Dear colleague,

A small steady acceleration $a$ lowers the pull-in voltage of your centred plate by an amount that grows as $a^{2/3}$. The derivation follows, and then an illustration for a differential silicon accelerometer.

## Premises and conventions

1. A rigid conducting plate moves only along its normal. Its displacement $x$ is measured from the midpoint between two fixed parallel electrodes. At $x=0$ both gaps equal $g$.
2. Each electrode faces the plate over the same area $A$. The gaps are vacuum, and fringing fields are neglected.
3. The plate is at potential zero and both electrodes are at potential $V$. Plate and electrodes are of the same material, so no contact potential adds to $V$.
4. The suspension is linear, with total stiffness $k$ and its rest position at $x=0$.
5. A constant force $F$ acts on the plate. In the frame of a chip with steady acceleration of magnitude $a$, a plate of mass $m$ feels the inertial force $F=ma$ against the acceleration. I choose $+x$ along this force, so $F>0$.
6. $V$ is raised slowly from zero at fixed $F$, and the plate follows its stable equilibrium. The pull-in voltage $V_p$ is the voltage at which that equilibrium ceases to exist or to be stable. Its value at $F=0$ is called $V_0$.

## The force balance

The two capacitances are $\varepsilon_0A/(g-x)$ and $\varepsilon_0A/(g+x)$. Let $C(x)$ be their sum. When the plate moves by $dx$ at fixed $V$, the source supplies the energy $V^2\,dC$. The field energy rises by $\tfrac12V^2\,dC$, and the other half is mechanical work. Hence

$$
F_{\rm el}=\frac{V^2}{2}\frac{dC}{dx}
=\frac{\varepsilon_0AV^2}{2}\left[\frac1{(g-x)^2}-\frac1{(g+x)^2}\right]
=\frac{2\varepsilon_0AV^2\,g\,x}{(g^2-x^2)^2}.
$$

Near the centre this is $F_{\rm el}\approx(2\varepsilon_0AV^2/g^3)\,x$, a negative spring. At $F=0$ the centred position is stable as long as this negative stiffness is smaller in magnitude than $k$. It loses stability at

$$
V_0^2=\frac{kg^3}{2\varepsilon_0A}.
$$

Now introduce the dimensionless quantities

$$
u=\frac xg,\qquad f=\frac{F}{kg},\qquad v=\frac{V^2}{V_0^2}.
$$

The total force in the $+x$ direction, divided by $kg$, becomes

$$
\Phi(u,v)=f-u+\frac{v\,u}{(1-u^2)^2}.
$$

I take $0<f<1$, so that at zero voltage the plate rests at $u=f$, short of the electrode.

## Where the equilibrium ends

Setting $\Phi=0$ and solving for $v$ gives the voltage that holds the plate at $u$:

$$
v(u)=\left(1-\frac fu\right)(1-u^2)^2 .
$$

For $0<u<1$, a positive $v$ requires $u>f$. Differentiating $\Phi(u,v(u))=0$ along this curve gives

$$
\frac{\partial\Phi}{\partial u}=-\frac{\partial\Phi}{\partial v}\,\frac{dv}{du},
\qquad
\frac{\partial\Phi}{\partial v}=\frac{u}{(1-u^2)^2}>0 .
$$

An equilibrium is stable when $\partial\Phi/\partial u<0$, which here means $dv/du>0$. The derivative is

$$
\frac{dv}{du}=\frac{1-u^2}{u^2}\left[f(1+3u^2)-4u^3\right].
$$

Its sign is that of $f-4u^3/(1+3u^2)$. The function $4u^3/(1+3u^2)$ has the derivative $12u^2(1+u^2)/(1+3u^2)^2>0$, and it rises from 0 to 1 as $u$ goes from 0 to 1. So there is one value $u_p$ with

$$
f=\frac{4u_p^3}{1+3u_p^2},
$$

and $v(u)$ rises for $u<u_p$ and falls for $u>u_p$. As the voltage is raised from zero, the plate therefore moves along the stable branch from $u=f$ to $u=u_p$.

Above the maximum $v_p=v(u_p)$, $\Phi$ has no zero in $0\le u<1$. Since $\Phi(0,v)=f>0$, the total force is then positive throughout this interval and drives the plate to the electrode. The maximum is thus the pull-in point. With

$$
1-\frac{f}{u_p}=1-\frac{4u_p^2}{1+3u_p^2}=\frac{1-u_p^2}{1+3u_p^2},
$$

its height is

$$
v_p=\frac{V_p^2}{V_0^2}=\frac{(1-u_p^2)^3}{1+3u_p^2}.
$$

The last two results for $f$ and $v_p$ give the pull-in voltage for every load $0<f<1$, with $u_p$ as parameter.

## Small loads

Define $s=(f/4)^{1/3}$. The equation for $u_p$ then reads $u_p^3=s^3(1+3u_p^2)$. As $f\to0$, both $s$ and $u_p$ tend to zero, and

$$
u_p^2=s^2(1+3u_p^2)^{2/3}=s^2+2s^4+O(s^6).
$$

Expanding the pull-in voltage in $u_p$ and inserting this gives

$$
1-v_p=6u_p^2-21u_p^4+O(u_p^6)=6s^2-9s^4+O(s^6).
$$

Since $s^2=(f^2/16)^{1/3}=\tfrac12(f^2/2)^{1/3}$, the leading term is the two-thirds law:

$$
\boxed{\,1-\frac{V_p^2}{V_0^2}\simeq3\left(\frac{F^2}{2k^2g^2}\right)^{1/3}\,}
\qquad (F\ll kg).
$$

Taking the square root of $v_p=1-6s^2+9s^4+O(s^6)=(1-3s^2)^2+O(s^6)$ gives the voltage itself:

$$
\frac{V_p}{V_0}=1-3s^2+O(s^6)
=1-\frac32\left(\frac{F^2}{2k^2g^2}\right)^{1/3}+O(f^2).
$$

The term in $s^4$ has cancelled, so this linear form is correct to one order more than the boxed law.

Two consequences follow. In the leading law, eight times the acceleration gives four times the lowering. And the slope of the lowering with respect to $F$ varies as $F^{-1/3}$, which diverges as $F\to0$: the pull-in voltage has a cusp at zero acceleration. Reversing the acceleration mirrors the device and leaves $V_p$ unchanged, so $F$ may be replaced by $|F|$.

How well does the two-thirds law hold as the load grows? The plot shows the lowering $1-V_p^2/V_0^2$ against $f=F/(kg)$ on logarithmic axes, once from the full equation for $u_p$ and once from the boxed law. At small loads the full curve approaches the straight line of the law, while at larger loads it falls below, and at $f=$ 0.1 the law overestimates the lowering by 15 %.

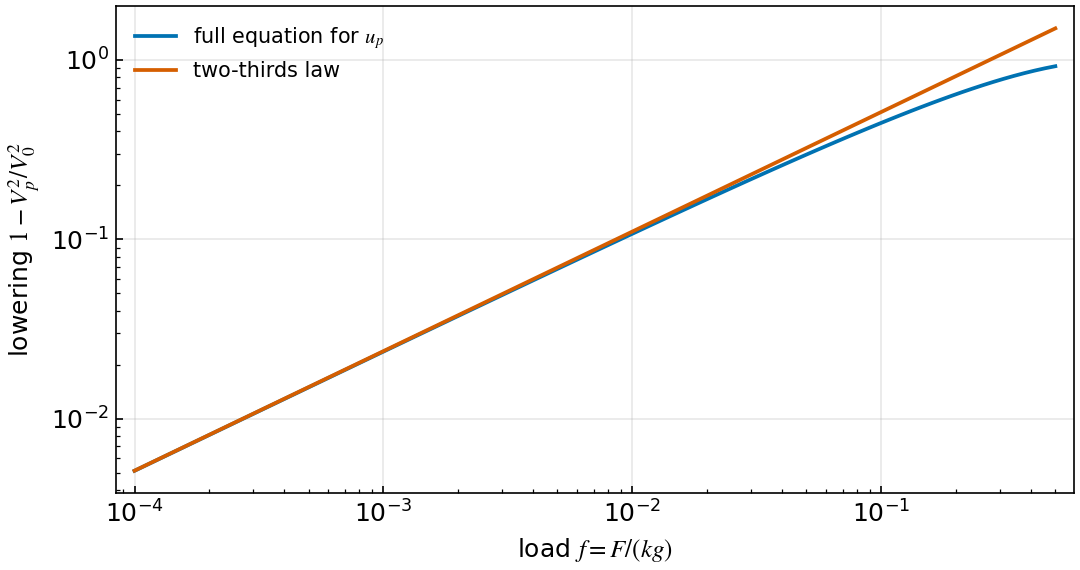

## Illustration: a silicon accelerometer

Take a model device with a doped silicon plate of mass 1.2 × 10⁻⁸ kg between two doped silicon electrodes. The facing area is 0.25 mm² on each side and the gap is 2 µm. The sensing axis is horizontal, so gravity has no component along it. The steady acceleration along this axis is 10 m/s².

**Stiffness.** Four equal silicon beams along ⟨100⟩ carry the plate. Each has length $L=$ 300 µm, width $b=$ 20 µm and thickness $t=$ 3 µm, with bending along $t$. I treat them as slender, free of initial stress and deformed by bending alone.

The axial stress in such a beam is uniaxial. Setting the two transverse stresses of a cubic crystal to zero gives Young's modulus along ⟨100⟩:

$$
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
$$

With the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018), $E=$ 130.0 GPa.

Each beam is clamped at the frame, and its other end moves with the plate without rotating. A force $P$ at that end produces the bending moment $P(L/2-z)$ at distance $z$ from the frame. The bending energy is

$$
\int_0^L\frac{P^2(L/2-z)^2}{2EJ}\,dz=\frac{P^2L^3}{24EJ},\qquad J=\frac{bt^3}{12}.
$$

Its derivative with respect to $P$ is the deflection $PL^3/(12EJ)$. One beam therefore has the stiffness $12EJ/L^3=Ebt^3/L^3$, and four in parallel give

$$
k=\frac{4Ebt^3}{L^3},
$$

which is 10.4 N/m.

**Pull-in without acceleration.** The formula for $V_0$ gives 4.336 V.

**Pull-in under acceleration.** The inertial force is 1.20 × 10⁻⁷ N, and the dimensionless load is $f=$ 0.00577. The results are:

| Quantity | Value |
|---|---|
| $1-V_p^2/V_0^2$, two-thirds law | 0.07658 |
| $1-V_p^2/V_0^2$, from the full equation for $u_p$ | 0.07511 |
| $V_p$, linear form $V_0(1-3s^2)$ | 4.170 V |
| $V_p$, from the full equation for $u_p$ | 4.170 V |
| Displacement at pull-in, $u_pg$ | 0.229 µm |

The two-thirds law overestimates the lowering of $V_p^2$ by 2.0 %, in the direction set by the term $-9s^4$. For this model device, the acceleration lowers the pull-in voltage by 0.166 V.